# Resonance of exact free-ring propagation and its removal by the Cayley map

## Premises and normal modes

I take one coordinate of a distinguishable nucleus of mass $m$ in a potential $V(q)$ at inverse temperature $\beta=1/k_BT$. The Trotter factorisation of the partition function into $P$ factors gives a ring of $P$ beads, $q_{j+P}=q_j$, with statistical weight $\exp(-\beta H_P/P)$, where

$$H_P=\sum_{j=0}^{P-1}\left[\tfrac12 m v_j^2+\tfrac12 m\omega_P^2\,(q_{j+1}-q_j)^2+V(q_j)\right],\qquad \omega_P=\frac{P}{\beta\hbar}. \tag{1}$$

The velocities $v_j$ are auxiliary variables, to which I attach the physical mass. The position marginal of this weight is the ring-polymer distribution, my sampling target at given $P$. I work under three premises.

1. The well is harmonic, $V=\tfrac12 m\Omega^2q^2$ with $\Omega>0$.
2. The time step $\Delta t$ is constant. The force of $V$ is applied in velocity kicks, and the free ring (kinetic energy and springs) is advanced by a separate linear map.
3. The thermostat, when present, is of Langevin type, with finite positive friction and independent noise on each normal mode.

The spring energy is $\tfrac12 m\omega_P^2\,q^{\mathsf T}Kq$ with $(Kq)_j=2q_j-q_{j+1}-q_{j-1}$. The vector with components $e^{2\pi i jk/P}$ is an eigenvector of $K$ with eigenvalue $2-2\cos(2\pi k/P)=4\sin^2(\pi k/P)$. The free ring therefore has the frequencies

$$\omega_k=2\omega_P\sin\frac{\pi k}{P},\qquad k=0,\dots,P-1. \tag{2}$$

Real orthonormal combinations of these eigenvectors define mode positions $Q_k$ and velocities $U_k$. An orthogonal transformation preserves $\sum_j q_j^2$ and $\sum_j v_j^2$, so

$$H_P=\sum_k\left[\tfrac12 mU_k^2+\tfrac12 m(\omega_k^2+\Omega^2)Q_k^2\right].$$

The target is thus a product of centred Gaussians with

$$\langle Q_k^2\rangle=\frac{\sigma^2}{\omega_k^2+\Omega^2},\qquad \langle U_k^2\rangle=\sigma^2,\qquad \sigma^2=\frac{P}{\beta m}. \tag{3}$$

Under my premises no substep couples different modes. I can therefore follow one mode, write $\omega$ for $\omega_k$ and $z=(Q,U)^{\mathsf T}$, and abbreviate

$$x=\frac{\omega\Delta t}{2},\qquad y=\frac{\Omega\Delta t}{2},\qquad \epsilon=\frac{\Omega^2\Delta t}{2\omega}=\frac{y^2}{x}.$$

For the centroid, $k=0$, I read each formula as its limit $\omega\to0$.

## A criterion for strong stability

Let $J$ be the antisymmetric $2\times2$ matrix with $J_{12}=1$. Any real $2\times2$ matrix obeys $M^{\mathsf T}JM=(\det M)J$, so it is symplectic if and only if $\det M=1$. I call a symplectic $M$ *stable* if its powers are bounded. I call it *strongly stable* if all symplectic matrices in some neighbourhood of it are stable.

With the half trace $\tau=\tfrac12\operatorname{tr}M$, the eigenvalues solve $\lambda^2-2\tau\lambda+1=0$. There are three cases.

- For $|\tau|<1$ the eigenvalues are distinct and lie on the unit circle. The matrix is diagonalisable and its powers are bounded. The trace is continuous, so the same holds for its symplectic neighbours.
- For $|\tau|>1$ the eigenvalues are real. The larger modulus is $e^{\kappa}$ with $\kappa=\operatorname{arcosh}|\tau|$, and the powers grow exponentially.
- For $|\tau|=1$ the matrix is either similar to a Jordan block, whose powers grow linearly, or equal to $\pm I$. The latter is the limit of the unstable symplectic matrices $\pm\operatorname{diag}(e^{r},e^{-r})$ as $r\to0$.

Hence $M$ is strongly stable if and only if $|\tau|<1$.

## The split step for a general rotation angle

The free mode obeys $\dot z=Lz$ with

$$L=\begin{pmatrix}0&1\\-\omega^2&0\end{pmatrix},\qquad L^2=-\omega^2I.$$

Summing the even and odd powers in the exponential series separately gives $e^{Lt}=R(\omega t)$, where

$$R(\theta)=I\cos\theta+\frac{L}{\omega}\sin\theta=\begin{pmatrix}\cos\theta&\omega^{-1}\sin\theta\\-\omega\sin\theta&\cos\theta\end{pmatrix}. \tag{4}$$

This is a rotation by $\theta$ in the plane of $\omega Q$ and $U$. It has unit determinant, and the angles of successive rotations add. The map $R(\omega\Delta t)$ solves the free equations over one step, and I call it exact free propagation.

A kick by the well over half a step changes $U$ by $-\tfrac12\Omega^2\Delta t\,Q=-\epsilon\omega Q$. Its matrix is

$$B=\begin{pmatrix}1&0\\-\epsilon\omega&1\end{pmatrix},\qquad \det B=1.$$

I leave the angle of the free map open, so that one calculation serves both integrators. Multiplying out the sequence kick, rotation, kick gives

$$M=BR(\theta)B=\begin{pmatrix}\tau&\omega^{-1}\sin\theta\\-\omega\left(\sin\theta+2\epsilon\cos\theta-\epsilon^2\sin\theta\right)&\tau\end{pmatrix},$$

$$\tau=\cos\theta-\epsilon\sin\theta. \tag{5}$$

As a product of symplectic matrices, $M$ is symplectic, and (5) decides its stability.

## Resonance windows

The free rotation alone has half trace $\cos\theta$, so it loses strong stability at $\theta=n\pi$, $n=1,2,\dots$, where it equals $(-1)^nI$. The kicks supply a perturbation that exposes this loss. At $\theta=n\pi$ the full step is $M=(-1)^nB^2$, a Jordan block, and the velocity amplitude grows linearly whenever $Q\neq0$.

Every other positive angle can be written as $\theta=n\pi-\delta$ with $0<\delta<\pi$. Then $\cos\theta=(-1)^n\cos\delta$ and $\sin\theta=-(-1)^n\sin\delta$, and (5) becomes

$$(-1)^n\tau=\cos\delta+\epsilon\sin\delta.$$

The right side exceeds $-1$, because $\cos\delta>-1$ and $\epsilon\sin\delta>0$. To compare it with $+1$, I use $1-\cos\delta=\sin\delta\,\tan(\delta/2)$:

$$(-1)^n\tau-1=\sin\delta\left(\epsilon-\tan\frac{\delta}{2}\right).$$

The step is therefore exponentially unstable if and only if $\tan(\delta/2)<\epsilon$, that is, inside the windows

$$n\pi-2\arctan\epsilon<\theta<n\pi. \tag{6}$$

The windows lie just below the multiples of $\pi$ and have nonzero width for every $\Omega>0$. The identity

$$1+\epsilon^2-(\cos\delta+\epsilon\sin\delta)^2=(\sin\delta-\epsilon\cos\delta)^2$$

gives $\cosh^2\kappa\le1+\epsilon^2$. The growth exponent per step thus obeys $\kappa\le\operatorname{arsinh}\epsilon$, with equality at $\tan\delta=\epsilon$.

For exact free propagation $\theta=\omega_k\Delta t$, so each internal mode passes through a window below every value $\omega_k\Delta t=n\pi$ as the step increases. In the first window $\delta=\pi-2x$ and $\tan(\delta/2)=\cot x$, and the condition for instability reads

$$x\cot x<y^2,\qquad 0<x<\frac{\pi}{2}. \tag{7}$$

On this interval $x\cot x$ falls monotonically from 1 to 0, since its derivative is $(\sin x\cos x-x)/\sin^2x<0$. All modes share the same $y$, so the highest mode becomes unstable first. For even $P$ its frequency is $\omega_{\max}=2\omega_P$. The step $\Delta t_*$ at which instability sets in solves $x\cot x=y^2$ for that mode, and $x<\pi/2$ implies

$$\Delta t_*<\frac{\pi}{\omega_{\max}}=\frac{\pi\beta\hbar}{2P}. \tag{8}$$

The interval of stable steps that begins at zero therefore shrinks at least as fast as $1/P$, however soft the well. Beyond $\Delta t_*$, stability requires that every mode miss every window (6).

## The Cayley map

I now replace the free propagation by the implicit midpoint rule, $z'-z=\tfrac12\Delta t\,L(z+z')$. Solving for $z'$ gives $z'=Cz$ with the Cayley map

$$C=\left(I-\tfrac12\Delta t\,L\right)^{-1}\left(I+\tfrac12\Delta t\,L\right).$$

From $L^2=-\omega^2I$ I have $(I-\tfrac12\Delta t\,L)(I+\tfrac12\Delta t\,L)=(1+x^2)I$. The inverse thus exists for every step, and

$$C=\frac{\left(I+\tfrac12\Delta t\,L\right)^2}{1+x^2}=\frac{1-x^2}{1+x^2}\,I+\frac{2x}{1+x^2}\,\frac{L}{\omega}. \tag{9}$$

The two coefficients are the cosine and sine of the angle whose half has tangent $x$. Comparison with (4) shows that

$$C=R(\theta_C),\qquad \theta_C=2\arctan\frac{\omega\Delta t}{2}. \tag{10}$$

So $C$ is symplectic, and $0<\theta_C<\pi$ for every $\omega>0$. The free Cayley map is strongly stable for each internal mode, at any $P$ and any step. At fixed $\omega$ the expansion $\theta_C=\omega\Delta t-(\omega\Delta t)^3/12+\dots$ shows that one step departs from exact free propagation at third order in $\Delta t$.

The angle approaches $\pi$ as $\omega$ grows, so I still have to check that it stays out of the first window. Its distance $\delta=\pi-\theta_C$ satisfies $\tan(\delta/2)=1/x$, while the edge of the window lies at $\tan(\delta/2)=\epsilon=y^2/x$. Both fall as $1/x$, and the mode frequency cancels from the comparison.

To include the centroid, I insert the coefficients of (9) into (5):

$$\tau_C=\frac{1-x^2-2y^2}{1+x^2},\qquad 1-\tau_C=\frac{2(x^2+y^2)}{1+x^2},\qquad 1+\tau_C=\frac{2(1-y^2)}{1+x^2}. \tag{11}$$

The quantity $1-\tau_C$ is positive because $y>0$, and $1+\tau_C$ is positive if and only if $y<1$. The step $BCB$ is therefore strongly stable in every mode if and only if

$$\Omega\,\Delta t<2. \tag{12}$$

This condition contains neither $\omega_k$ nor $P$.

## Adding the thermostat

The Ornstein–Uhlenbeck step O with friction $\gamma$ leaves $Q$ unchanged and replaces the velocity by

$$U'=aU+\sigma\sqrt{1-a^2}\;\xi,\qquad a=e^{-\gamma\Delta t}.$$

Here $\xi$ is a fresh standard normal variable, and $0<a<1$ by premise 3. I place this step in the middle of the rotation, which gives the sequence $B$, $R(\theta/2)$, O, $R(\theta/2)$, $B$. I record the state after each complete sequence.

With $\theta=\omega\Delta t$ I call the scheme BAOAB, and with $\theta=\theta_C$ I call it BCOCB. Each letter C in that name stands for the square root of the full-step Cayley map, which I read off from (9):

$$C^{1/2}=R(\theta_C/2)=\frac{1}{\sqrt{1+x^2}}\begin{pmatrix}1&\Delta t/2\\-\omega^2\Delta t/2&1\end{pmatrix}. \tag{13}$$

The square root is needed to keep the angle below $\pi$. Two Cayley maps of step $\Delta t/2$ would rotate by $4\arctan(\omega\Delta t/4)$, which reaches $\pi$ at $\omega\Delta t=4$ and so crosses a window (6).

With $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, the deterministic parts before and after the thermostat are

$$N=R(\theta/2)B=\begin{pmatrix}c-\epsilon s&s/\omega\\-\omega(s+\epsilon c)&c\end{pmatrix},$$

$$\tilde N=BR(\theta/2)=\begin{pmatrix}c&s/\omega\\-\omega(s+\epsilon c)&c-\epsilon s\end{pmatrix}.$$

One complete step is then

$$z'=Gz+\sigma\sqrt{1-a^2}\;\xi\,\tilde N\begin{pmatrix}0\\1\end{pmatrix},\qquad G=\tilde N\operatorname{diag}(1,a)\,N. \tag{14}$$

Both $N$ and $\tilde N$ have unit determinant, so $\det G=a$. Both diagonal entries of $N\tilde N$ equal $c^2-s^2-2\epsilon sc=\tau$, and cyclic invariance of the trace gives $\operatorname{tr}G=(1+a)\tau$. The characteristic polynomial of $G$ is

$$p(\lambda)=\lambda^2-(1+a)\tau\lambda+a,\qquad p(\pm1)=(1+a)(1\mp\tau). \tag{15}$$

Complex roots have modulus $\sqrt a<1$. Real roots have the product $a$, so at least one lies between $-1$ and $1$. The other lies there too if and only if $p(1)$ and $p(-1)$ are both positive. Both eigenvalues are thus inside the unit circle if and only if $|\tau|<1$.

For $|\tau|>1$ one real eigenvalue lies outside the unit circle, whatever the value of $a$. Friction therefore does not close the resonance windows of BAOAB.

For $|\tau|<1$ the powers of $G$ decay exponentially. Iterating (14) expresses the state as a decaying image of the initial state plus a convergent sum of independent Gaussian terms. The chain then tends to a unique stationary distribution, a centred Gaussian.

## The stationary distribution

Because the stationary Gaussian is unique, it suffices to exhibit one covariance matrix that a complete step reproduces. I try $\Sigma=\operatorname{diag}(\Sigma_Q,\Sigma_U)$ and require that the covariance on entering the thermostat, $D=N\Sigma N^{\mathsf T}$, be diagonal with velocity entry $\sigma^2$.

The thermostat leaves such a $D$ unchanged. It keeps the position variance, multiplies the vanishing cross term by $a$, and returns the velocity variance $a^2\sigma^2+(1-a^2)\sigma^2=\sigma^2$.

For the remaining part of the step I use the velocity reversal $F=\operatorname{diag}(1,-1)$. The explicit matrices show that $\tilde N=FN^{-1}F$. Diagonal matrices are unchanged by conjugation with $F$, so

$$\tilde ND\tilde N^{\mathsf T}=FN^{-1}D\,(N^{-1})^{\mathsf T}F=F\Sigma F=\Sigma.$$

My two requirements on $D$ therefore imply stationarity. Written out, they are

$$-\omega(c-\epsilon s)(s+\epsilon c)\,\Sigma_Q+\frac{sc}{\omega}\,\Sigma_U=0,$$

$$\omega^2(s+\epsilon c)^2\,\Sigma_Q+c^2\,\Sigma_U=\sigma^2.$$

For an internal mode $|\tau|<1$ excludes $\theta=n\pi$, so $sc\neq0$. The first equation gives $\Sigma_U=\omega^2(c-\epsilon s)(s+\epsilon c)\Sigma_Q/(sc)$. Substituting this into the second, I get

$$\sigma^2=\omega^2(s+\epsilon c)\left[s+\epsilon c+\frac{c}{s}(c-\epsilon s)\right]\Sigma_Q=\frac{\omega^2(s+\epsilon c)}{s}\,\Sigma_Q.$$

With $\epsilon\omega^2=\Omega^2x$ the solution is

$$\Sigma_Q=\frac{\sigma^2}{\omega^2+\Omega^2x\cot(\theta/2)},\qquad \Sigma_U=\sigma^2\left(1-\epsilon\tan\frac{\theta}{2}\right). \tag{16}$$

From (5), $1-\tau=2s(s+\epsilon c)$ and $1+\tau=2c(c-\epsilon s)$. Hence $\Sigma_Q=2\sigma^2s^2/[\omega^2(1-\tau)]$ and $\Sigma_U=\sigma^2(1+\tau)/(2c^2)$. Both are positive for $|\tau|<1$, so $\Sigma$ is a valid covariance.

Comparing (16) with the target (3), I see that the position variance is correct if and only if $\tan(\theta/2)=x$. Between 0 and $\pi$ this equation has the single solution $\theta_C$. Exact free propagation instead replaces $\Omega^2$ by $\Omega^2x\cot x$, which is smaller than $\Omega^2$ for $0<x<\pi/2$. Below $\Delta t_*$, BAOAB thus overestimates the position variance of every internal mode.

For BCOCB I insert $\tan(\theta_C/2)=x$ and $\epsilon x=y^2$ into (16):

$$\boxed{\;\Sigma_{Q,k}=\frac{\sigma^2}{\omega_k^2+\Omega^2},\qquad \Sigma_{U,k}=\sigma^2\left(1-\frac{\Omega^2\Delta t^2}{4}\right)\;} \tag{17}$$

The matrices $B$ and $C^{1/2}$ are continuous at $\omega=0$, so (17) holds for the centroid too. The modes have independent noises, and their joint stationary distribution is the product of these Gaussians. Transforming back to the beads gives the result: **under premises 1–3 and for $\Omega\Delta t<2$, BCOCB converges for every $P$, and its stationary position distribution is exactly the ring-polymer distribution.** The velocity variance retains a time-step error, the factor $1-y^2$, which is the same for all modes.

## Numerical illustration: a C–H stretch of methane

I model one C–H stretch of methane as a single harmonic coordinate with an assumed wavenumber $\tilde\nu$ of 3000 cm⁻¹, so that $\Omega=2\pi c_0\tilde\nu$ with $c_0$ the speed of light. Its mass is the reduced mass of 12 amu and 1 amu. The temperature is 150 K, the ring has $P$ = 128 beads, and the step is 1 fs. Every mode has an assumed friction of 0.5 fs⁻¹. The results belong to this model.

The well frequency is $\Omega$ = 0.565 fs⁻¹, and (2) gives $\omega_{\max}$ = 5.03 fs⁻¹. By (7), exact free propagation first becomes unstable at $\Delta t_*$ = 0.617 fs, below the bound of 0.625 fs from (8). The Cayley limit (12) is 3.54 fs, larger than $\Delta t_*$ by a factor of 5.74.

The two stability limits nearly coincide for a few beads and separate as the ring grows: $\Delta t_*$ approaches the bound (8) from below and falls as $1/P$, while the Cayley limit stays at $2/\Omega$. The figure shows them against $P$ at $T$ = 150 K and $\tilde\nu$ = 3000 cm⁻¹, with $\Delta t_*$ from (7) for the highest mode of an even ring. At $P$ = 128 the chosen step of 1 fs lies between the two limits.

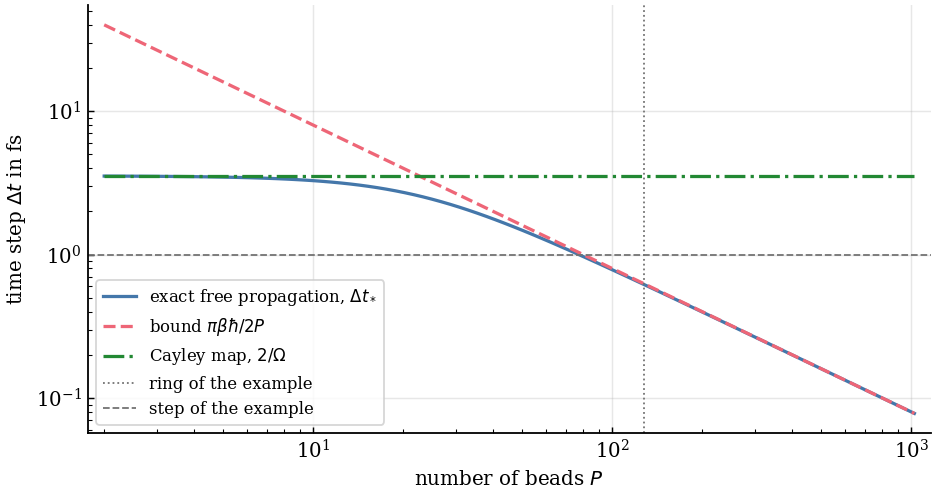

At the chosen step I evaluate (5) with $\theta=\omega_k\Delta t$ for all internal modes. Two of them are unstable, the degenerate pair $k$ = 27 and $k$ = 101. Their angle lies $\delta$ = 0.0486 rad below $\pi$, inside a window of width 0.103 rad. For this pair, (5), (11) and (15) give:

| Quantity | Exact free propagation | Cayley map |
|---|---|---|
| Angle $\theta$ in rad | 3.093 | 1.994 |
| Half trace $\tau$ | -1.00133 | -0.45739 |
| Largest eigenvalue modulus of $M$ | 1.0529 | 1 |
| Largest eigenvalue modulus of $G$ | 1.0054 | 0.7788 |

With exact free propagation the amplitude of the growing solution increases by a factor $e$ every 19.4 fs. The thermostat lengthens this time to 187 fs, but the growth persists.

With the Cayley map the largest angle in the ring is 2.38 rad, and $\Omega\Delta t$ = 0.565 satisfies (12), so all modes are stable. The stationary velocity variance is 0.920 times $\sigma^2$. Summing (17) over the modes gives the mean square displacement of a bead,

$$\langle q^2\rangle=\frac1P\sum_k\Sigma_{Q,k}=\frac{1}{\beta m}\sum_{k=0}^{P-1}\frac{1}{\omega_k^2+\Omega^2},$$

whose square root is 0.07778 Å. The thermal variance of the quantum oscillator, $(\hbar/2m\Omega)\coth(\beta\hbar\Omega/2)$, has the square root 0.07802 Å. The sampled variance is lower than the quantum one by 0.63 percent. Since $\Sigma_{Q,k}$ in (17) contains neither $\Delta t$ nor $\gamma$, this difference is the error of the finite number of beads.